# Dissolving a 30 nm boron-rich layer in an inert drive-in at 1100 °C

A boron-rich layer on silicon keeps the silicon surface saturated until the layer's boron is used up. This page calculates how long that takes when the silicon already holds boron from a predeposition.

## Problem

A silicon wafer of thickness 500 µm has received boron on one face at 1100 °C for 1800 s. During this time the surface concentration was held at the solubility limit. The glass is then removed, and a uniform boron-rich layer 30 nm thick remains on the silicon. The wafer goes into an inert drive-in at the same temperature.

The layer and the silicon form a model system with these assumed parameters:

| Quantity | Symbol | Assumed value |
|---|---|---|
| Boron atoms per volume of the layer | $n_B$ | 10²³ cm⁻³ |
| Boron solubility in silicon | $C_s$ | 3 × 10²⁰ cm⁻³ |
| Boron diffusivity in silicon | $D$ | 10⁻¹² cm² s⁻¹ |

1. How long does the layer keep the surface saturated, counted from the start of the drive-in?
2. The planned drive-in lasts 14400 s. How much of the layer is left at its end?

## Premises and conventions

- Depth $x$ is measured into the silicon from its surface at $x=0$. Recession is neglected, so this surface stays in place.
- The clock $t$ starts with the predeposition. The drive-in starts at $t=t_0$, and $t'=t-t_0$ is the time spent in it.
- $D$ and $C_s$ are constant and have the same values in both steps.
- The silicon held no boron before the predeposition and is treated as semi-infinite.
- The layer loses boron to the silicon alone. It thins uniformly at constant $n_B$ and holds the surface at $C_s$ as long as any of it remains.

## Solution

### Step 1: the profile continues on the old clock

In the silicon, the boron concentration obeys

$$\frac{\partial C}{\partial t}=D\,\frac{\partial^2 C}{\partial x^2}.$$

The predeposition produces the profile

$$C(x,t)=C_s\,\mathrm{erfc}(\eta),\qquad \eta=\frac{x}{2\sqrt{Dt}}.$$

To check this, differentiate both ways:

$$\frac{\partial C}{\partial t}=\frac{C_s\,\eta\,e^{-\eta^2}}{\sqrt{\pi}\,t},\qquad \frac{\partial^2 C}{\partial x^2}=\frac{C_s\,\eta\,e^{-\eta^2}}{\sqrt{\pi}\,D\,t}.$$

The first equals $D$ times the second, as required. The profile also gives $C=C_s$ at $x=0$ and $C\to0$ deep in the silicon.

At $t=t_0$ the source changes from glass to layer, but the surface concentration and the diffusivity do not. The same function therefore satisfies the diffusion equation, the boundary conditions and the starting profile of the drive-in. Since the bounded solution of this problem is unique, the profile remains $C_s\,\mathrm{erfc}[x/(2\sqrt{Dt})]$, with $t$ still counted from the start of the predeposition.

### Step 2: boron drawn from the layer

The flux into the silicon follows from Fick's first law at the surface:

$$J(t)=-D\left.\frac{\partial C}{\partial x}\right|_{x=0}=C_s\sqrt{\frac{D}{\pi t}}.$$

Over a drive-in time $t'$, the layer gives up the areal amount

$$\Delta Q(t')=\int_{t_0}^{t_0+t'}J\,dt=2C_s\sqrt{\frac{D}{\pi}}\left(\sqrt{t_0+t'}-\sqrt{t_0}\right).$$

### Step 3: the dissolution time

The layer starts the drive-in with the areal boron content $M=n_B d$. It is used up at the time $t_s$ for which $\Delta Q(t_s)=M$. Solving for the square root gives

$$\sqrt{t_0+t_s}=\sqrt{t_0}+\frac{M\sqrt{\pi}}{2C_s\sqrt{D}},$$

and squaring gives

$$\boxed{t_s=\left[\sqrt{t_0}+\frac{M\sqrt{\pi}}{2C_s\sqrt{D}}\right]^2-t_0}$$

For the arithmetic, it helps to define a time $\tau$ and expand the square:

$$\tau=\frac{\pi M^2}{4C_s^2D},\qquad t_s=\tau+2\sqrt{\tau t_0}.$$

Setting $t_0=0$ shows what $\tau$ means: it is the time needed to dissolve the same layer on silicon that holds no boron. The second term is the extra time caused by the predeposition. The boron already present flattens the gradient at the surface, so the silicon draws boron more slowly.

### Step 4: numbers for question 1

The areal boron content is

$M$ = (10²³ cm⁻³) × (3.00 × 10⁻⁶ cm) = 3.00 × 10¹⁷ cm⁻².

The time for boron-free silicon is

$\tau$ = π × (3.00 × 10¹⁷ cm⁻²)² / [4 × (3 × 10²⁰ cm⁻³)² × (10⁻¹² cm² s⁻¹)] = 7.854 × 10⁵ s.

The units reduce to cm⁻⁴ / (cm⁻⁶ · cm² s⁻¹) = s. The extra time is

$2\sqrt{\tau t_0}$ = 2 × √(7.854 × 10⁵ s × 1800 s) = 7.520 × 10⁴ s.

The sum is

**$t_s$ = 8.606 × 10⁵ s, or 239 h.**

The predeposition accounts for 8.7 % of this time. Using $\tau$ alone would predict the end of saturation too early by that share.

### Step 5: numbers for question 2

The planned drive-in is shorter than $t_s$, so the surface stays saturated throughout and the expression for $\Delta Q$ applies. The dissolved thickness is

$$\Delta d=\frac{\Delta Q(t')}{n_B}=\frac{2C_s}{n_B}\sqrt{\frac{D}{\pi}}\left(\sqrt{t_0+t'}-\sqrt{t_0}\right).$$

With $t'$ = 14400 s, the layer gives up $\Delta Q$ = 2.87 × 10¹⁶ cm⁻². Dividing by 10²³ cm⁻³ gives $\Delta d$ = 2.87 × 10⁻⁷ cm = 2.87 nm.

**At the end of the planned drive-in, 27.1 nm of the layer is left.**

The same calculation sets a limit for this schedule: a layer of the same composition is fully dissolved by the end if its initial thickness is at most 2.87 nm.

## Checks

**Boron balance.** The area under the profile is $Q(t)=2C_s\sqrt{Dt/\pi}$. Together with the boron left in the layer, it must give the same total at every stage.

| Stage | In silicon (cm⁻²) | In layer (cm⁻²) | Total (cm⁻²) |
|---|---|---|---|
| Start of drive-in | 1.436 × 10¹⁶ | 3.000 × 10¹⁷ | 3.144 × 10¹⁷ |
| End of planned drive-in | 4.309 × 10¹⁶ | 2.713 × 10¹⁷ | 3.144 × 10¹⁷ |
| Layer used up | 3.144 × 10¹⁷ | 0 | 3.144 × 10¹⁷ |

**Wafer thickness.** When the layer is used up, the diffusion length $2\sqrt{D(t_0+t_s)}$ is 18.6 µm. The wafer is more than ten times as thick. At its back face the solution therefore gives a concentration below $C_s\,\mathrm{erfc}(10)$, which is 2.1 × 10⁻⁴⁵ times $C_s$. This supports the semi-infinite treatment.

**Scaling.** On boron-free silicon, doubling the layer thickness multiplies the dissolution time by four, because $\tau\propto M^2$. With a predeposition the factor lies between two and four, because the extra term $2\sqrt{\tau t_0}$ is proportional to $M$. For the layer in this problem, the factor is 3.83.

The two curves draw together as the layer gets thicker: the predeposition multiplies the dissolution time of a thin layer, but lengthens that of a thick one only slightly. They show $t_s$ after a predeposition of 1800 s and $\tau$ for boron-free silicon against the initial layer thickness $d$, with $n_B$ = 10²³ cm⁻³, $C_s$ = 3 × 10²⁰ cm⁻³ and $D$ = 10⁻¹² cm² s⁻¹ held fixed. The horizontal line marks the planned drive-in of 14400 s and meets the curve for $t_s$ at 2.87 nm, the thickest layer that this schedule dissolves.

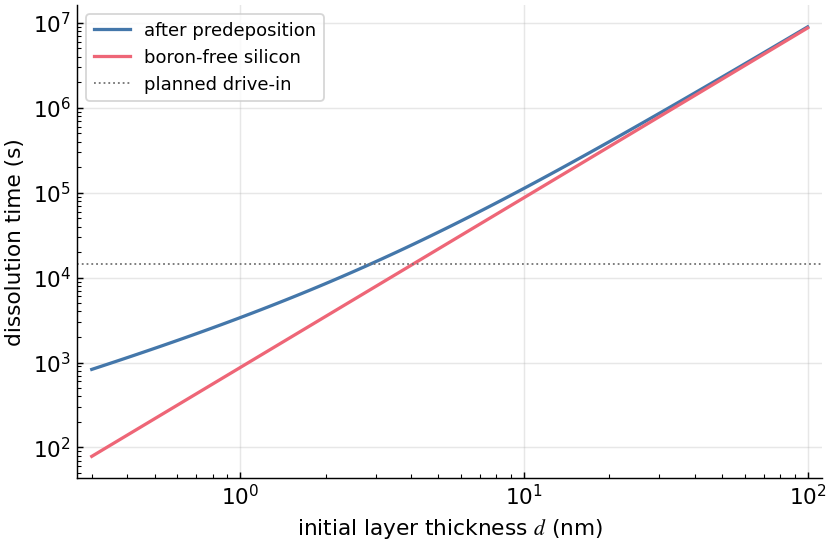

